\section*{Forces between conductors immersed in a fluid dielectric}

\textbf{Conventions.} SI units are used, and $\varepsilon$ is the relative permittivity, so that $\mathbf D=\varepsilon_0\varepsilon\mathbf E$ and $\mathbf P=\varepsilon_0(\varepsilon-1)\mathbf E$ in the fluid. The fluid is linear, homogeneous, incompressible and at rest at a fixed temperature, with $\varepsilon>1$ independent of the field. The conductors are rigid. In Problems 1 and 2 the fluid fills the whole region between them and an earthed, rigid, conducting vessel. ``Force'' means the force due to the charges, after subtraction of the hydrostatic force that acts without them. A subscript 0 on a force, potential or capacitance marks its value when the fluid is replaced by vacuum.

\subsection*{Problem 1: Potentials and capacitances}

Conductors $i=1,\dots,N$ carry charges $Q_i$. Show how their potentials $\phi_i$ and the capacitance matrix $C$, defined by $Q_i=\sum_j C_{ij}\phi_j$, change when the fluid replaces vacuum.

\textbf{Solution.} In vacuum the potential $\phi_0(\mathbf r)$ obeys $\nabla^2\phi_0=0$. It is constant on each conductor, vanishes on the vessel, and satisfies
\begin{equation}
-\varepsilon_0\oint_i \frac{\partial\phi_0}{\partial n}\,dS=Q_i ,
\end{equation}
where $n$ points out of the conductor. In the fluid $\varepsilon$ is uniform, so $\nabla\cdot(\varepsilon\nabla\phi)=0$ again reduces to $\nabla^2\phi=0$, while the charge condition becomes
\begin{equation}
-\varepsilon_0\varepsilon\oint_i \frac{\partial\phi}{\partial n}\,dS=Q_i .
\end{equation}
The function $\phi=\phi_0/\varepsilon$ meets every one of these conditions. By the uniqueness theorem for given conductor charges it is the solution. Hence, at the same charges and positions,
\begin{equation}
\phi_i=\frac{\phi_{i,0}}{\varepsilon},\qquad C=\varepsilon\,C_0 .
\label{eq:scaling}
\end{equation}

\subsection*{Problem 2: Forces at fixed charges and at fixed potentials}

Let $x$ be a position coordinate of one conductor and $X$ the force along it. Find $X$ in terms of its vacuum value (a) at the same charges and (b) at the same potentials.

\textbf{Solution.} Charge the conductors isothermally by raising all charges together as $\lambda Q_i$, with $\lambda$ running from 0 to 1. The potentials are then $\lambda\phi_i$, and the work stored as free energy is
\begin{equation}
\mathcal F=\int_0^1\sum_i \lambda\phi_i\,Q_i\,d\lambda=\tfrac12\,Q^{T}C^{-1}Q .
\end{equation}
Rigid conductors moving in an incompressible fluid inside a rigid vessel cause no volume work. An isothermal displacement at fixed charges therefore gives
\begin{equation}
X=-\left(\frac{\partial\mathcal F}{\partial x}\right)_{Q}
=-\tfrac12\,Q^{T}\frac{\partial C^{-1}}{\partial x}\,Q .
\label{eq:XQ}
\end{equation}
With $\partial C^{-1}/\partial x=-C^{-1}(\partial C/\partial x)C^{-1}$ and $\phi=C^{-1}Q$, the same force reads
\begin{equation}
X=\tfrac12\,\phi^{T}\frac{\partial C}{\partial x}\,\phi .
\label{eq:XV}
\end{equation}

(a) Insert $C^{-1}=C_0^{-1}/\varepsilon$ in \eqref{eq:XQ} and keep $Q$:
\begin{equation}
X=\frac{X_0}{\varepsilon}\qquad\text{(same charges)} .
\end{equation}

(b) Insert $C=\varepsilon C_0$ in \eqref{eq:XV} and keep $\phi$:
\begin{equation}
X=\varepsilon X_0\qquad\text{(same potentials)} .
\end{equation}

The energy balance in case (b) includes the sources. During a displacement $dx$ they supply $\phi^{T}dC\,\phi$. Half of this raises $\mathcal F$, and the other half is the mechanical work $X\,dx$. This fixes the positive sign in \eqref{eq:XV}.

\subsection*{Problem 3: Two parallel plates}

Two plates of area $A$ and separation $d$ carry surface charges $+\sigma$ and $-\sigma$ on their facing sides. Treat the field as uniform between the plates and zero behind them. Find the attraction per area in the fluid, in terms of $\sigma$ and in terms of the voltage $V$.

\textbf{Solution.} Gauss's law gives $D=\sigma$ and $E=\sigma/(\varepsilon_0\varepsilon)$ between the plates. The free energy is
\begin{equation}
\mathcal F=A\int_0^d\frac{\sigma^2}{2\varepsilon_0\varepsilon}\,dz
=\frac{A\sigma^2 d}{2\varepsilon_0\varepsilon} .
\end{equation}
At fixed charge, $-\partial\mathcal F/\partial d$ is negative, so the plates attract. The attraction per area is
\begin{equation}
f=\frac{\sigma^2}{2\varepsilon_0\varepsilon}
=\frac{\varepsilon_0\varepsilon V^2}{2d^2},
\qquad V=\frac{\sigma d}{\varepsilon_0\varepsilon} .
\label{eq:plates}
\end{equation}
The first form is the vacuum value $\sigma^2/(2\varepsilon_0)$ divided by $\varepsilon$. The second is the vacuum value $\varepsilon_0V^2/(2d^2)$ multiplied by $\varepsilon$.

\subsection*{Problem 4: What carries the reduction}

Place the plate with $+\sigma$ at $z=0$ and the other at $z=d$. Fluid at pressure $p_{\rm out}$ stands behind both plates. Split the force on the plate at $z=0$ into the Coulomb force on its free charge and the contact force of the fluid, and show that the two add up to \eqref{eq:plates}. Describe the electric force on the fluid by the Kelvin density $(\mathbf P\cdot\nabla)\mathbf E$. The remaining stress in the bulk fluid is an isotropic pressure $p$. In the thin surface layer at the plate, $p$ denotes the normal pressure. Compare pressures at equal height.

\textbf{Solution.} \emph{Coulomb force.} The charge $-\sigma$ on the far plate produces the field $\sigma/(2\varepsilon_0)$ at $z=0$, directed towards the far plate. The polarised fluid has bound charge $-P$ per area next to the plate at $z=0$ and $+P$ next to the plate at $z=d$. Both sheets lie on the same side of the plate at $z=0$, so their fields cancel there. The Coulomb attraction per area is therefore
\begin{equation}
f_{\rm C}=\frac{\sigma^2}{2\varepsilon_0},
\end{equation}
without any factor $\varepsilon$.

\emph{Pressure in the bulk fluid.} Since $\nabla\times\mathbf E=0$, equilibrium requires
\begin{equation}
\nabla p=(\mathbf P\cdot\nabla)\mathbf E=\tfrac12\varepsilon_0(\varepsilon-1)\nabla E^2 .
\end{equation}
Integrate along a path in the fluid from the field-free region behind the plate, around its edge, into the gap:
\begin{equation}
p_{\rm gap}-p_{\rm out}=\tfrac12\varepsilon_0(\varepsilon-1)E^2
=\frac{\sigma^2}{2\varepsilon_0}\,\frac{\varepsilon-1}{\varepsilon^2} .
\end{equation}

\emph{Surface layer.} Next to the metal the polarisation rises from zero to its bulk value $P$ within a thin layer. There $D=\sigma$ stays constant, so the local polarisation is $\sigma-\varepsilon_0E'$, where the local field $E'$ falls from $\sigma/\varepsilon_0$ at the metal to $E$ in the bulk. The Kelvin force pulls the layer towards the plate and raises the pressure by
\begin{equation}
p_{\rm c}-p_{\rm gap}=\int_{E}^{\sigma/\varepsilon_0}(\sigma-\varepsilon_0E')\,dE'
=\frac{P^2}{2\varepsilon_0}
=\frac{\sigma^2}{2\varepsilon_0}\,\frac{(\varepsilon-1)^2}{\varepsilon^2} ,
\end{equation}
where $p_{\rm c}$ is the contact pressure on the plate.

\emph{Sum.} The excess contact pressure is
\begin{equation}
p_{\rm c}-p_{\rm out}=\frac{\sigma^2}{2\varepsilon_0}\left(1-\frac1\varepsilon\right) .
\label{eq:excess}
\end{equation}
It pushes the plates apart. The net attraction is
\begin{equation}
f=f_{\rm C}-(p_{\rm c}-p_{\rm out})=\frac{\sigma^2}{2\varepsilon_0\varepsilon} ,
\end{equation}
in agreement with the energy method. The reduction at fixed charge is thus carried by the excess contact pressure of the fluid.

The bulk pressure rise peaks at $\varepsilon=2$, exactly where the growing contribution of the surface layer overtakes it. The figure shows both parts, their sum and the net attraction against $\varepsilon$ at fixed $\sigma$, all divided by the Coulomb attraction $\sigma^2/(2\varepsilon_0)$. As $\varepsilon$ increases, the excess contact pressure cancels a growing share of the Coulomb attraction, and the surface layer supplies most of that pressure beyond the crossing.

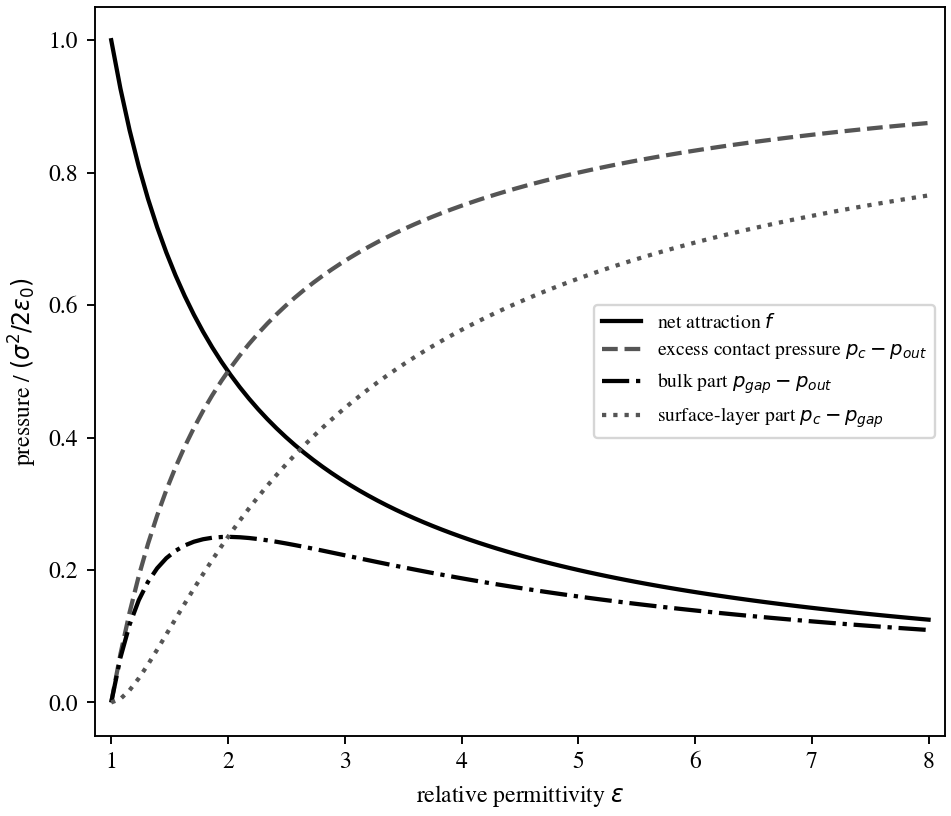

\subsection*{Problem 5: A rigid slab that does not touch the plates}

Remove the fluid. A rigid slab of thickness $t<d$ and relative permittivity $\varepsilon$ stands between the plates, parallel to them and separated from each by vacuum. Find the attraction per area between the plates (a) at fixed $\sigma$ and (b) at fixed $V$.

\textbf{Solution.} (a) The vacuum layers have total thickness $d-t$, so
\begin{equation}
\frac{\mathcal F}{A}=\frac{\sigma^2}{2\varepsilon_0}\left(d-t+\frac t\varepsilon\right).
\end{equation}
When $d$ changes, the rigid slab keeps its thickness $t$ and the vacuum layers alone grow. Hence
\begin{equation}
f_{\rm slab}=\frac1A\left(\frac{\partial\mathcal F}{\partial d}\right)_{\sigma,t}=\frac{\sigma^2}{2\varepsilon_0} .
\end{equation}
This is the full vacuum value. The slab exerts no contact force on the plates, so the term \eqref{eq:excess} is missing.

(b) The voltage is $V=(\sigma/\varepsilon_0)(d-t+t/\varepsilon)$. Eliminating $\sigma$ gives
\begin{equation}
f_{\rm slab}=\frac{\varepsilon_0V^2}{2\,(d-t+t/\varepsilon)^2} .
\label{eq:slabV}
\end{equation}
For $t\to d$ this tends to $\varepsilon^2$ times the vacuum value, whereas the fluid gives the factor $\varepsilon$. The remaining ratio $\varepsilon$ is that of $\sigma^2/(2\varepsilon_0)$ to $\sigma^2/(2\varepsilon_0\varepsilon)$ at equal charge.

\subsection*{Problem 6: Plates in liquid nitrogen}

Parallel plates of area 100 cm$^2$ and separation 1 mm are charged in vacuum to 2000 V. They are then wholly immersed in liquid nitrogen at 77 K, which is modelled as a bubble-free fluid obeying the conventions above, with an assumed relative permittivity $\varepsilon=$ 1.4. Use the plate idealisation of Problem 3.

(a) Find the attraction before immersion.

(b) The source is disconnected before immersion. Find the new voltage and attraction, and the excess contact pressure.

(c) The source stays connected instead. Find the attraction.

(d) The liquid is replaced by a rigid model slab of the same assumed $\varepsilon$ and of thickness 0.8 mm, with vacuum on both sides. Find the attraction for the charge of part (b) and for the voltage of part (c).

\textbf{Solution.} (a) The vacuum charge density is $\sigma=\varepsilon_0V/d$. The attraction per area is $\sigma^2/(2\varepsilon_0)=$ 17.7 Pa, and the force is 0.177 N.

(b) The charge is fixed. The voltage falls by the factor $\varepsilon$ to 1429 V. The attraction per area falls by the same factor to 12.6 Pa, which gives a force of 0.126 N.

The bulk pressure rise in the gap is 3.61 Pa and the surface layer adds 1.45 Pa. The excess contact pressure is therefore 5.06 Pa. Subtracting it from the Coulomb attraction of 17.7 Pa leaves the 12.6 Pa found from the energy.

(c) The voltage is fixed. The source supplies further charge until the density is $\varepsilon\sigma$, and \eqref{eq:plates} gives 24.8 Pa. The force is 0.248 N.

(d) At the charge of part (b) the slab leaves the attraction at its vacuum value, 0.177 N. At the voltage of part (c) the length $d-t+t/\varepsilon$ is 0.771 mm, and \eqref{eq:slabV} gives a force of 0.298 N, which is larger than in the liquid.

\begin{center}
\begin{tabular}{lcc}
\hline
Between the plates & Fixed charge, force in N & Fixed voltage, force in N\\
\hline
Vacuum & 0.177 & 0.177\\
Model liquid nitrogen & 0.126 & 0.248\\
Rigid slab, not touching & 0.177 & 0.298\\
\hline
\end{tabular}
\end{center}

The forces in the last two rows rest on the assumed $\varepsilon$, except the fixed-charge value for the slab, which does not contain it. For the model liquid, immersion divides the force by $\varepsilon$ at fixed charge and multiplies it by $\varepsilon$ at fixed voltage.